\section{Closed form of the expected improvement}
\label{app:ei}

\subsection{Premises and conventions}
\label{app:ei-premises}

Let $E(\mathbf{x})$ be a real energy, to be minimised over the coordinates $\mathbf{x}$. For the rigid translations of a grain boundary, $\mathbf{x}$ is the displacement of one grain against the other and $E$ is the energy of one boundary cell. Configurations that differ by a period of a periodic coordinate count as the same configuration. The derivation rests on four premises.

\begin{enumerate}
\item[(P1)] The energy has been evaluated without noise at $N\ge 1$ distinct configurations $\mathbf{x}_1,\dots,\mathbf{x}_N$, with results $E_1,\dots,E_N$. The best energy $E_b=\min_j E_j$ is therefore a known number.
\item[(P2)] Given these results, the energy at a trial configuration $\mathbf{x}$ is described by a Gaussian random variable $Y$ with mean $m$ and standard deviation $s>0$.
\item[(P3)] One further evaluation, also free of noise, is made at $\mathbf{x}$. Its benefit is measured by the amount by which it lowers the best energy.
\item[(P4)] Before any evaluation, the energies at any finite set of configurations are jointly Gaussian, with a constant mean $\mu$ and a covariance $k(\mathbf{x},\mathbf{x}')$, both fixed in advance. The function $k$ is continuously differentiable, has the constant diagonal $k(\mathbf{x},\mathbf{x})=\sigma^2$, and gives a positive definite matrix on every finite set of distinct configurations.
\end{enumerate}

Sections~\ref{app:ei-closed} to \ref{app:ei-tail} use (P1)--(P3) and hold for a Gaussian prediction of any origin. Premise (P4) enters in Sec.~\ref{app:ei-gp}, where it supplies $m$ and $s$ as functions of $\mathbf{x}$.

Angle brackets denote the average over the prediction $Y$. The standard normal density and its distribution function are
\begin{equation}
\phi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad
\Phi(z)=\int_{-\infty}^{z}\phi(t)\,dt .
\label{eq:ei-normal}
\end{equation}
Differentiation of these definitions, and the fact that $\phi$ is even and has unit integral, give
\begin{equation}
\phi'(t)=-t\,\phi(t),\qquad
\Phi'(z)=\phi(z),\qquad
\Phi(z)+\Phi(-z)=1 .
\label{eq:ei-rules}
\end{equation}
The distance between the best energy and the predicted mean is measured in units of the deviation by
\begin{equation}
z=\frac{E_b-m}{s}.
\label{eq:ei-z}
\end{equation}
With this sign convention $z$ is positive when the predicted mean lies below the best energy and negative when it lies above.

\subsection{The closed form}
\label{app:ei-closed}

If the new evaluation returns $Y$, the best energy becomes $\min(E_b,Y)$. By (P3) the improvement is
\begin{equation}
I=E_b-\min(E_b,Y)=\max(E_b-Y,0),
\label{eq:ei-improvement}
\end{equation}
and the expected improvement is defined as $\mathrm{EI}=\langle I\rangle$. Since $E_b$ is a known number by (P1), averaging Eq.~\eqref{eq:ei-improvement} gives $\langle\min(E_b,Y)\rangle=E_b-\mathrm{EI}$. The trial configuration with the largest $\mathrm{EI}$ is thus the one with the lowest expected best energy after one more evaluation.

By (P2) the probability density of $Y$ at the value $y$ is $s^{-1}\phi((y-m)/s)$. The improvement vanishes for $y\ge E_b$, so that
\begin{equation}
\mathrm{EI}=\int_{-\infty}^{E_b}(E_b-y)\,\frac{1}{s}\,
\phi\!\left(\frac{y-m}{s}\right)dy .
\label{eq:ei-def}
\end{equation}
Substitute $y=m+st$. Because $s>0$, the lower limit stays at $-\infty$ and the upper limit becomes $t=z$. Furthermore $dy=s\,dt$ and $E_b-y=s(z-t)$. Hence
\begin{equation}
\mathrm{EI}=s\,h(z),\qquad
h(z)=\int_{-\infty}^{z}(z-t)\,\phi(t)\,dt .
\label{eq:ei-scaled}
\end{equation}
The integral splits into two parts. The part that contains $z$ is $z\Phi(z)$ by Eq.~\eqref{eq:ei-normal}. In the other part the integrand is a derivative, by the first relation of Eq.~\eqref{eq:ei-rules}, and $\phi$ vanishes at $-\infty$:
\begin{equation}
-\int_{-\infty}^{z}t\,\phi(t)\,dt
=\int_{-\infty}^{z}\phi'(t)\,dt=\phi(z).
\label{eq:ei-moment}
\end{equation}
The sum of the two parts is
\begin{equation}
h(z)=z\,\Phi(z)+\phi(z).
\label{eq:ei-h}
\end{equation}
Multiplying by $s$ and using $sz=E_b-m$ gives the closed form
\begin{equation}
\boxed{\;\mathrm{EI}=(E_b-m)\,\Phi(z)+s\,\phi(z),\qquad
z=\frac{E_b-m}{s}\;}
\label{eq:ei-closed}
\end{equation}

The same substitution shows that the probability of an improvement, that is of $Y<E_b$, equals $\Phi(z)$. As $I$ is zero otherwise, $\mathrm{EI}$ is the product of this probability and the mean size $\mathrm{EI}/\Phi(z)$ of an improvement, given that one occurs.

Under a change of energy scale and origin, $E\to aE+b$ with $a>0$, both $E_b-m$ and $s$ are multiplied by $a$. The variable $z$ is then unchanged and $\mathrm{EI}$ is multiplied by $a$. The ranking of trial configurations is therefore independent of the energy zero, and for a fixed cell it is the same whether energies are counted per cell or per unit area of boundary.

\subsection{Bounds and the limit of vanishing deviation}
\label{app:ei-bounds}

The integrand of $h$ in Eq.~\eqref{eq:ei-scaled} is positive for $t<z$, so $h(z)>0$ for every finite $z$. In the derivative of Eq.~\eqref{eq:ei-h} the terms $z\phi(z)$ and $\phi'(z)$ cancel by Eq.~\eqref{eq:ei-rules}, which leaves
\begin{equation}
h'(z)=\Phi(z)>0,\qquad h''(z)=\phi(z)>0 .
\label{eq:ei-hprime}
\end{equation}
Thus $h$ is positive, increasing and convex. Its values at opposite arguments are related through the last relation of Eq.~\eqref{eq:ei-rules}:
\begin{equation}
h(z)-h(-z)=z\,[\Phi(z)+\Phi(-z)]=z .
\label{eq:ei-reflect}
\end{equation}
For $z>0$ this gives $s\,h(z)=E_b-m+s\,h(-z)$, while for $z\le 0$ one has $h(z)=h(-|z|)$ directly. The two cases combine into
\begin{equation}
\mathrm{EI}=\max(E_b-m,0)+s\,h(-|z|).
\label{eq:ei-split}
\end{equation}
The first term is the improvement that would be obtained if the energy were equal to its predicted mean. The second term is the addition due to the uncertainty. Since $h$ is positive and increasing, $0<h(-|z|)\le h(0)=1/\sqrt{2\pi}$, and therefore
\begin{equation}
\max(E_b-m,0)<\mathrm{EI}\le\max(E_b-m,0)+\frac{s}{\sqrt{2\pi}} .
\label{eq:ei-bounds}
\end{equation}
The upper bound is attained at $m=E_b$. The two bounds differ by an amount proportional to $s$ and independent of $m$, so that
\begin{equation}
\lim_{s\to 0^+}\mathrm{EI}=\max(E_b-m,0)
\label{eq:ei-limit}
\end{equation}
uniformly in $m$. We take this limit as the definition of $\mathrm{EI}$ at $s=0$, which makes $\mathrm{EI}$ a continuous function of $m$ and $s$ for $s\ge 0$.

\subsection{Derivatives with respect to mean and deviation}
\label{app:ei-derivatives}

Treat $m$ and $s>0$ as independent variables at fixed $E_b$. Equation~\eqref{eq:ei-z} gives
\begin{equation}
\frac{\partial z}{\partial m}=-\frac{1}{s},\qquad
\frac{\partial z}{\partial s}=-\frac{z}{s}.
\label{eq:ei-dz}
\end{equation}
The chain rule applied to $\mathrm{EI}=s\,h(z)$, with $h'=\Phi$ from Eq.~\eqref{eq:ei-hprime}, yields
\begin{equation}
\frac{\partial\,\mathrm{EI}}{\partial m}
=s\,h'(z)\left(-\frac{1}{s}\right)=-\Phi(z)<0 .
\label{eq:ei-dm}
\end{equation}
In the derivative with respect to $s$ the prefactor contributes as well, and Eq.~\eqref{eq:ei-h} gives
\begin{equation}
\frac{\partial\,\mathrm{EI}}{\partial s}
=h(z)-z\,h'(z)=\phi(z)>0 .
\label{eq:ei-ds}
\end{equation}
Lowering the mean thus raises $\mathrm{EI}$ at a rate equal to the probability of improvement. Widening the prediction raises $\mathrm{EI}$ whether the mean lies above or below the best energy, and it does so fastest at $m=E_b$, where $\phi$ has its maximum.

Consider two trial configurations with $m_1\le m_2$ and $s_1\ge s_2>0$, at least one of the first two inequalities being strict. Going from $(m_2,s_2)$ to $(m_1,s_2)$ and then to $(m_1,s_1)$ shows, by Eqs.~\eqref{eq:ei-dm} and \eqref{eq:ei-ds}, that $\mathrm{EI}_1>\mathrm{EI}_2$. A configuration cannot maximise $\mathrm{EI}$ if another one has both a lower mean and a larger deviation. When the two criteria conflict, their rate of exchange follows from setting $d\,\mathrm{EI}=-\Phi\,dm+\phi\,ds$ to zero:
\begin{equation}
\left.\frac{dm}{ds}\right|_{\mathrm{EI}}=\frac{\phi(z)}{\Phi(z)}>0 .
\label{eq:ei-exchange}
\end{equation}
This is the rise in predicted energy that a unit increase of the deviation compensates.

Differentiating Eqs.~\eqref{eq:ei-dm} and \eqref{eq:ei-ds} once more, with Eqs.~\eqref{eq:ei-rules} and \eqref{eq:ei-dz}, gives the Hessian
\begin{equation}
\begin{pmatrix}
\partial_m^2\,\mathrm{EI} & \partial_m\partial_s\,\mathrm{EI}\\
\partial_s\partial_m\,\mathrm{EI} & \partial_s^2\,\mathrm{EI}
\end{pmatrix}
=\frac{\phi(z)}{s}
\begin{pmatrix}1 & z\\ z & z^2\end{pmatrix}.
\label{eq:ei-hessian}
\end{equation}
Its quadratic form on a displacement $(\delta m,\delta s)$ is $\phi(z)(\delta m+z\,\delta s)^2/s$, which is not negative. Hence $\mathrm{EI}$ is convex in the pair $(m,s)$ on the half plane $s>0$. The form vanishes for $\delta m=-z\,\delta s$, the direction in which $z$ stays constant and $\mathrm{EI}=s\,h(z)$ is linear in $s$.

\subsection{Decay for large negative $z$}
\label{app:ei-tail}

Let the mean lie above the best energy, and write $\zeta=-z>0$. In the integral of Eq.~\eqref{eq:ei-scaled} put $t=-\zeta-v$, so that $z-t=v$ runs from $0$ to $\infty$. Expanding the square in the exponent gives $\phi(\zeta+v)=\phi(\zeta)\,e^{-\zeta v-v^2/2}$, and therefore
\begin{equation}
h(-\zeta)=\phi(\zeta)\int_0^\infty v\,e^{-\zeta v}\,e^{-v^2/2}\,dv .
\label{eq:ei-tailint}
\end{equation}
The further substitution $r=\zeta v$ extracts a factor $1/\zeta^2$:
\begin{equation}
\mathrm{EI}=\frac{s\,\phi(z)}{z^2}\,\rho(\zeta),\qquad
\rho(\zeta)=\int_0^\infty r\,e^{-r}\,e^{-r^2/(2\zeta^2)}\,dr .
\label{eq:ei-rho}
\end{equation}
For $q>0$ and any integer $J\ge 1$, Taylor's theorem with the Lagrange remainder states that
\begin{equation}
e^{-q}=\sum_{n=0}^{J-1}\frac{(-q)^n}{n!}+\frac{(-q)^J}{J!}\,e^{-\xi},
\qquad 0<\xi<q .
\label{eq:ei-taylor}
\end{equation}
Insert this with $q=r^2/(2\zeta^2)$ into $\rho$. Each term of the sum is integrated with
\begin{equation}
\frac{1}{2^n\,n!}\int_0^\infty r^{2n+1}e^{-r}\,dr
=\frac{(2n+1)!}{2^n\,n!}=(2n+1)!! ,
\label{eq:ei-gamma}
\end{equation}
where $(2n+1)!!$ is the product of the odd numbers up to $2n+1$. The integrand of the remainder has a fixed sign and is that of the term $n=J$ multiplied by $e^{-\xi}$, which lies between 0 and 1. The remainder therefore integrates to a fraction $\theta_J$ of that term:
\begin{equation}
\rho(\zeta)=\sum_{n=0}^{J-1}(-1)^n\frac{(2n+1)!!}{\zeta^{2n}}
+(-1)^J\,\theta_J\,\frac{(2J+1)!!}{\zeta^{2J}},
\qquad 0<\theta_J<1 .
\label{eq:ei-series}
\end{equation}
The ratio of the magnitudes of successive terms is $(2n+3)/\zeta^2$, which grows without bound, so the infinite series diverges at every fixed $\zeta$. Its partial sums are nevertheless alternately upper and lower bounds on $\rho$, because the remainder alternates in sign. The cases $J=1$ and $J=2$ give, for every $z<0$,
\begin{equation}
1-\frac{3}{z^2}<\rho<\min\!\left(1,\;1-\frac{3}{z^2}+\frac{15}{z^4}\right).
\label{eq:ei-bracket}
\end{equation}
Both sides tend to 1 as $z\to-\infty$, which proves the decay law
\begin{equation}
\boxed{\;\mathrm{EI}\sim\frac{s\,\phi(z)}{z^2}\qquad(z\to-\infty)\;}
\label{eq:ei-decay}
\end{equation}
By Eq.~\eqref{eq:ei-bracket} the right-hand side exceeds $\mathrm{EI}$, by less than the fraction $3/z^2$ of itself. Written in terms of $m$ and $s$, this upper bound reads
\begin{equation}
\mathrm{EI}<\frac{s^3}{\sqrt{2\pi}\,(m-E_b)^2}
\exp\!\left[-\frac{(m-E_b)^2}{2s^2}\right],\qquad m>E_b .
\label{eq:ei-smalls}
\end{equation}
At a fixed mean above the best energy, $\mathrm{EI}$ thus vanishes faster than any power of $s$ as $s\to0$. For $z>0$, Eq.~\eqref{eq:ei-split} carries the same bound over to the other side: $\mathrm{EI}$ exceeds $E_b-m$ by less than $s\,\phi(z)/z^2$.

The plot below shows the ratio $\rho$ of $\mathrm{EI}$ to the decay law~\eqref{eq:ei-decay}, which depends on $\zeta=-z$ alone, together with the bounds of Eq.~\eqref{eq:ei-bracket}. The ratio approaches 1 slowly from below, with $\rho=0.78$ at $\zeta=3$ and $\rho=0.93$ at $\zeta=6$. The partial sums with two and three terms close in on it from opposite sides as $\zeta$ grows, but the sum with three terms is a tighter upper bound than 1 only for $\zeta>\sqrt{5}$.

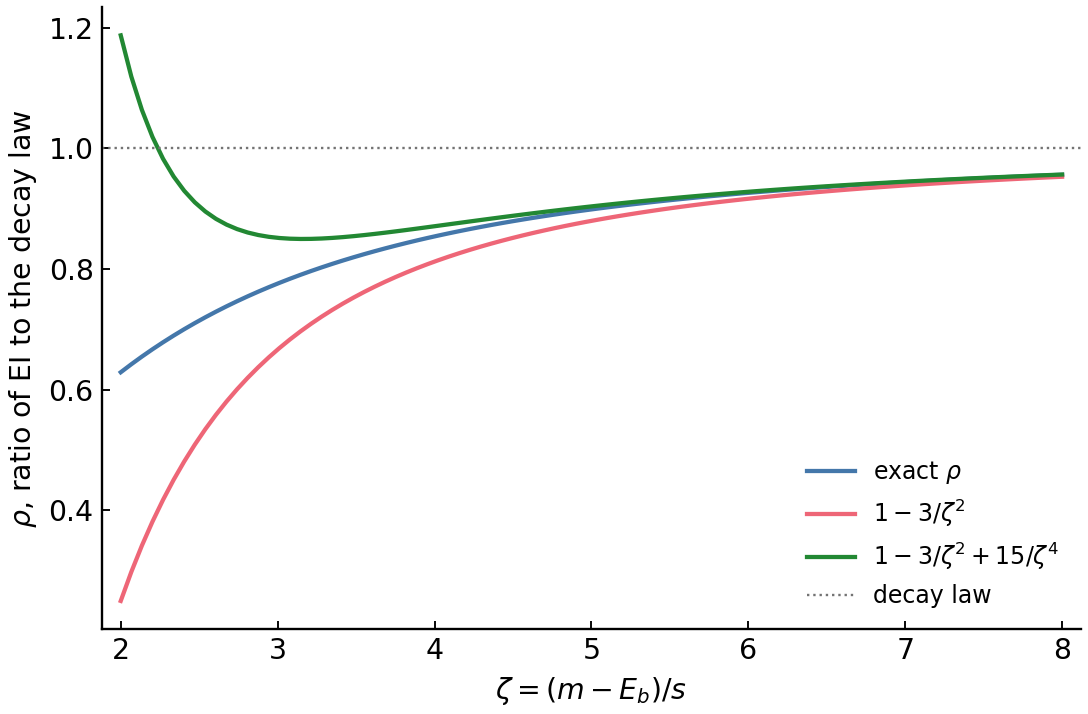

For $z<0$ the two terms of Eq.~\eqref{eq:ei-closed} have opposite signs, and their sum is less than $1/z^2$ times the positive term. A relative error $\epsilon$ in $\Phi(z)$ alone then produces a relative error in $\mathrm{EI}$ of magnitude $|\epsilon|$ times
\begin{equation}
\frac{|z|\,\Phi(z)}{h(z)}=\frac{\phi(z)}{h(z)}-1=\frac{z^2}{\rho}-1>z^2-1 .
\label{eq:ei-cancel}
\end{equation}
The subtraction is avoided by taking the logarithm of Eq.~\eqref{eq:ei-rho},
\begin{equation}
\ln\frac{\mathrm{EI}}{s}=-\frac{z^2}{2}-\frac{1}{2}\ln(2\pi)-2\ln|z|+\ln\rho(|z|),
\qquad z<0,
\label{eq:ei-log}
\end{equation}
in which $\rho$ is the integral of a positive function.

\subsection{Dependence on the configuration}
\label{app:ei-gp}

Now adopt (P4). Let $\mathbf{E}$ be the column of the energies at the $N$ evaluated configurations and $\mathbf{1}$ the column of ones. Define the matrix $K_{jl}=k(\mathbf{x}_j,\mathbf{x}_l)$ and the column $\mathbf{k}$ with entries $k(\mathbf{x},\mathbf{x}_j)$. The matrix $K$ is positive definite and hence invertible. Before the results are known, $\mathbf{E}$ and the energy $Y$ at $\mathbf{x}$ are jointly Gaussian. Form the residual
\begin{equation}
R=Y-\mu-\mathbf{k}^{\mathsf T}K^{-1}(\mathbf{E}-\mu\mathbf{1}).
\label{eq:ei-residual}
\end{equation}
It has zero mean, and its covariance with $\mathbf{E}$ is $\mathbf{k}^{\mathsf T}-\mathbf{k}^{\mathsf T}K^{-1}K=0$. Its variance is $\sigma^2-2\,\mathbf{k}^{\mathsf T}K^{-1}\mathbf{k}+\mathbf{k}^{\mathsf T}K^{-1}KK^{-1}\mathbf{k}$, in which the last two terms combine. Jointly Gaussian variables that are uncorrelated are independent, so fixing $\mathbf{E}$ at the computed values leaves the distribution of $R$ unchanged. Solving Eq.~\eqref{eq:ei-residual} for $Y$ then shows that $Y$ is Gaussian, as (P2) requires, with
\begin{equation}
m(\mathbf{x})=\mu+\mathbf{k}^{\mathsf T}K^{-1}(\mathbf{E}-\mu\mathbf{1}),\qquad
s^2(\mathbf{x})=\sigma^2-\mathbf{k}^{\mathsf T}K^{-1}\mathbf{k}.
\label{eq:ei-posterior}
\end{equation}

At an evaluated configuration $\mathbf{x}_j$ the column $\mathbf{k}$ is the $j$th column of $K$, so $K^{-1}\mathbf{k}$ is the $j$th unit vector. Equation~\eqref{eq:ei-posterior} gives $m=E_j\ge E_b$ and $s=0$, and Eq.~\eqref{eq:ei-limit} gives $\mathrm{EI}=0$. At any other configuration, $R$ is a combination of the energies at $N+1$ distinct points in which $Y$ has the coefficient 1. Positive definiteness then gives $s>0$, and Eq.~\eqref{eq:ei-bounds} gives $\mathrm{EI}>0$. Since $\mathrm{EI}$ is continuous in $\mathbf{x}$, it attains a maximum on a compact domain such as a periodic cell of translations, and this maximum lies at a configuration that has not yet been evaluated.

Let $\partial_\alpha$ denote the derivative with respect to one component of $\mathbf{x}$. In Eq.~\eqref{eq:ei-posterior} the dependence on $\mathbf{x}$ is contained in $\mathbf{k}$, and $K^{-1}$ is symmetric. Where $s>0$, therefore,
\begin{equation}
\partial_\alpha m=(\partial_\alpha\mathbf{k})^{\mathsf T}K^{-1}(\mathbf{E}-\mu\mathbf{1}),\qquad
\partial_\alpha s=-\frac{1}{s}\,(\partial_\alpha\mathbf{k})^{\mathsf T}K^{-1}\mathbf{k}.
\label{eq:ei-dms}
\end{equation}
The chain rule with Eqs.~\eqref{eq:ei-dm} and \eqref{eq:ei-ds} gives the gradient
\begin{equation}
\nabla\,\mathrm{EI}=-\Phi(z)\,\nabla m+\phi(z)\,\nabla s ,
\label{eq:ei-gradient}
\end{equation}
which requires no further evaluation of the energy. An interior maximum of $\mathrm{EI}$ satisfies
\begin{equation}
\nabla m=\frac{\phi(z)}{\Phi(z)}\,\nabla s .
\label{eq:ei-stationary}
\end{equation}
An interior minimum of the predicted mean at which $s>0$ and $\nabla s\neq0$ is consequently not a maximum of $\mathrm{EI}$: there $\nabla m=0$, and the gradient~\eqref{eq:ei-gradient} points towards larger uncertainty.

\subsection{Illustration: rigid translation of a model copper grain boundary}
\label{app:ei-example}

Let one copper grain be displaced rigidly against the other by a distance $\tau$ along one direction in the boundary plane, with all other coordinates fixed. The model boundary has an assumed period $L=0.4$~nm in this direction and an assumed cell area $S=0.5$~nm$^2$. With $u=\tau/L$, its energy per cell, counted from the average over a period, is assumed to be
\begin{equation}
E(u)=E_*\left[\tfrac12\cos 2\pi u-\cos 4\pi u\right].
\label{eq:ei-model}
\end{equation}
The derivative is $\pi E_*\sin 2\pi u\,(8\cos 2\pi u-1)$. For $E_*>0$ there is a shallow minimum $-E_*/2$ at $u=0$ and a deep minimum $-3E_*/2$ at $u=1/2$. Their basins are separated by maxima at $\cos 2\pi u=1/8$, that is at $u=\pm0.230$ modulo 1.

To fix $E_*$, the stiffness of the deep minimum is set equal to that of an elastic layer of assumed thickness $d=0.5$~nm. The shear modulus of the layer is assumed to be the constant $C_{44}=75.7$~GPa of bulk fcc copper, a compiled room-temperature value listed by Blaschke. A displacement $\delta\tau$ shears the layer by $\delta\tau/d$ and stores the energy $C_{44}S\,\delta\tau^2/(2d)$. Equation~\eqref{eq:ei-model} has the curvature $d^2E/d\tau^2=18\pi^2E_*/L^2$ at $u=1/2$, and equating this to $C_{44}S/d$ gives
\begin{equation}
E_*=\frac{C_{44}\,S\,L^2}{18\pi^2 d}=425.5\ \mathrm{meV}.
\label{eq:ei-scale}
\end{equation}
This energy and all those that follow are properties of the model.

For the surrogate we assume $\mu=0$, $\sigma=E_*$ and the periodic covariance
\begin{equation}
k(u,u')=\sigma^2\exp\!\big(\kappa\,[\cos 2\pi(u-u')-1]\big),
\label{eq:ei-kernel}
\end{equation}
with the assumed value $\kappa=2$. This function is smooth and has the diagonal $\sigma^2$. To verify positive definiteness, write $e^{\kappa\cos\vartheta}$ as the product of $\exp(\kappa e^{i\vartheta}/2)$ and $\exp(\kappa e^{-i\vartheta}/2)$ and multiply the two power series. The coefficient of $e^{in\vartheta}$ is
\begin{equation}
c_n=\sum_{l=0}^{\infty}\frac{(\kappa/2)^{2l+|n|}}{l!\,(l+|n|)!}>0 .
\label{eq:ei-fourier}
\end{equation}
For real weights $w_j$ at distinct points $u_j$ it follows that
\begin{equation}
\sum_{j,l}w_jw_l\,k(u_j,u_l)
=\sigma^2e^{-\kappa}\sum_{n=-\infty}^{\infty}c_n
\Big|\sum_j w_j\,e^{2\pi i n u_j}\Big|^2 .
\label{eq:ei-posdef}
\end{equation}
If this vanishes, every inner sum vanishes. The sums with $n=0,1,\dots$, taken in a number equal to that of the points, form a Vandermonde system with distinct nodes $e^{2\pi i u_j}$, so all weights are zero. The covariance therefore satisfies (P4).

Let the energy have been evaluated at $u_1=-0.2$, $u_2=0$ and $u_3=0.15$, all in the basin of the shallow minimum. Equation~\eqref{eq:ei-model} gives $E_1=410.0$~meV, $E_2=-212.8$~meV and $E_3=256.6$~meV, so that $E_b=E_2$. These three values determine $m(u)$ and $s(u)$ through Eq.~\eqref{eq:ei-posterior}, and $\mathrm{EI}(u)$ through Eq.~\eqref{eq:ei-closed}. The evaluated points divide one period into the intervals $(u_1,u_2)$, $(u_2,u_3)$ and $(u_3,u_1+1)$, at whose ends $\mathrm{EI}$ vanishes. Numerical maximisation within each interval gives the points A, B and C of Table~\ref{tab:ei}. The table also lists the point M at which the predicted mean is lowest, and a point T chosen in the range of negative $z$.

\begin{table}[ht]
\centering
\caption{Prediction and expected improvement for the model boundary after three evaluations. The quantities $m$, $s$, $\mathrm{EI}$ and $E(u)$ are in meV per cell. The last column is the energy, from Eq.~\eqref{eq:ei-model}, that an evaluation at the point would return.}
\label{tab:ei}
\begin{tabular}{lrrrrrrr}
\hline
Point & $u$ & $m$ & $s$ & $z$ & $\Phi(z)$ & $\mathrm{EI}$ & $E(u)$\\
\hline
A & $-0.045$ & $-163.9$ & $129.4$ & $-0.378$ & $0.3528$ & $30.8$ & $-153.9$\\
B & $0.032$ & $-160.6$ & $83.0$ & $-0.628$ & $0.2651$ & $13.4$ & $-183.0$\\
C & $0.469$ & $44.4$ & $424.2$ & $-0.606$ & $0.2722$ & $70.8$ & $-603.1$\\
M & $-0.008$ & $-214.8$ & $22.1$ & $0.092$ & $0.5367$ & $9.89$ & $-211.1$\\
T & $0.100$ & $93.0$ & $116.5$ & $-2.625$ & $0.0043$ & $0.157$ & $40.6$\\
\hline
\end{tabular}
\end{table}

At T the decay law~\eqref{eq:ei-decay} gives $0.215$~meV, against $0.157$~meV from the closed form. The ratio of the second to the first is $\rho=0.732$, which lies between the bounds $0.565$ and $0.881$ of Eq.~\eqref{eq:ei-bracket}.

The largest expected improvement is at C, and solving Eq.~\eqref{eq:ei-stationary} there gives the same position, $u=0.469$. The predicted mean at C lies above the best energy, so the first term of Eq.~\eqref{eq:ei-closed} is negative and is outweighed by the second:
\begin{equation}
\mathrm{EI}=(-70.0+140.8)\ \mathrm{meV}
=70.8\ \mathrm{meV}.
\label{eq:ei-number}
\end{equation}
The derivatives at this point are $\partial\,\mathrm{EI}/\partial m=-0.272$ and $\partial\,\mathrm{EI}/\partial s=0.332$. By Eq.~\eqref{eq:ei-exchange}, an increase of the deviation there compensates, to first order, a rise of the mean $1.22$ times as large.

An improvement is more probable at M than at C. Its mean size, given that it occurs, is $18.4$~meV at M and $260$~meV at C, and the expected improvement at C is larger by the factor $7.16$. An evaluation at M would return an energy above $E_b$ and leave the best energy unchanged. The evaluation at C falls in the basin of the deep minimum and lowers the best energy by $390$~meV, to a value $35.2$~meV above the global minimum of the model.